How strongly does absorption in the substrate reveal the sign of a film's scattering phase? Take a model alumina film with a silica cap on germanium, whose X-ray reflectivities at one momentum transfer were simulated in the kinematic approximation. The scaled intensity is $Y_j=|s_j+F|^2$, with $F$ the film amplitude and $s_j$ the substrate's contribution in beam $j$. On the map of $F$, $\sqrt{Y_j}$ is therefore the distance from $-s_j$ to $F$. Beams 1 and 2, taken as free of absorption, leave two candidates, A and B.

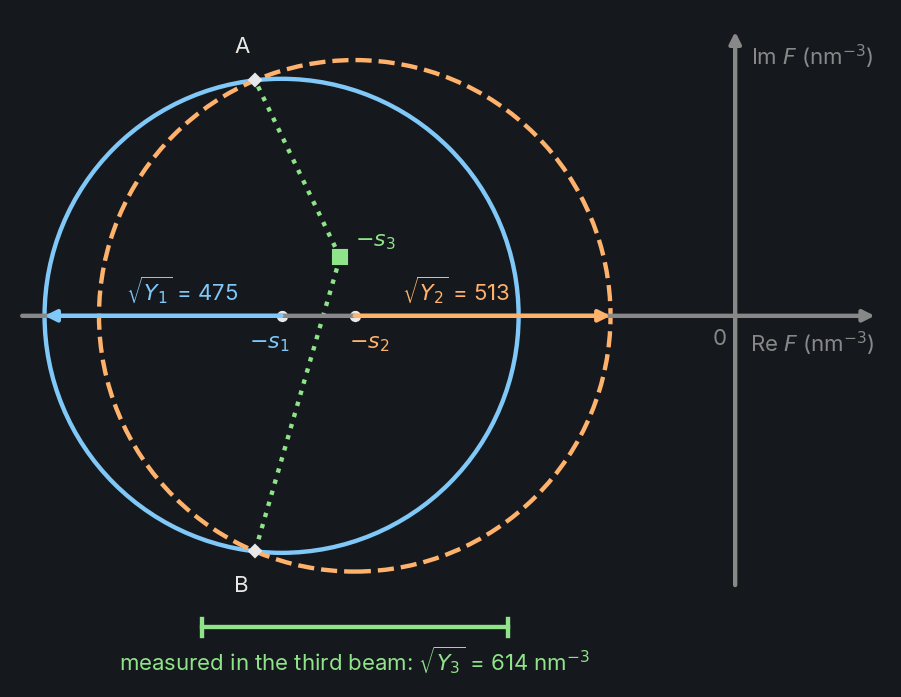

The blue radius sets the scale for both directions. With it, the green square lies $h=120\pm10$ nm⁻³ above the real axis, and A and B lie $v=470\pm10$ nm⁻³ from it. The squared lengths of the dotted lines share the same horizontal part, so their difference is

$$\Delta Y=(v+h)^2-(v-h)^2=4hv=(2.3\pm0.2)\times10^5\ \text{nm}^{-6}.$$

Sliding the square sideways changes both intensities but not this difference. Only the absorptive part of the substrate's strength, which sets $h$, separates the candidates.

Now lay the green bar along each dotted line. It fits one, and that line ends at $F$. The rejected line should then have the length $\sqrt{614^2-4hv}\approx390\pm25$ nm⁻³, which you can check against the drawing.

**A weaker absorber.** The square's height corresponds to an absorptive part of 4.0 electrons per germanium atom. Suppose another beam offers only 0.5, with all else unchanged. Since $\Delta Y\propto h$, the split falls to an eighth, about $2.8\times10^4$ nm⁻⁶. The square now almost touches the axis, 170 nm⁻³ to the right of the line AB, so both intensities lie near $170^2+470^2\approx2.5\times10^5$ nm⁻⁶. The candidates still differ by about 11%, and an intensity known to 2% would tell them apart.

For another film, read off its own $v$. If only $v$ is halved, this weak absorber's split halves too, to $1.4\times10^4$ nm⁻⁶. But the intensities fall to about a third, near $8.4\times10^4$ nm⁻⁶, so the candidates now differ by 17%: at 2% error, the choice is easier.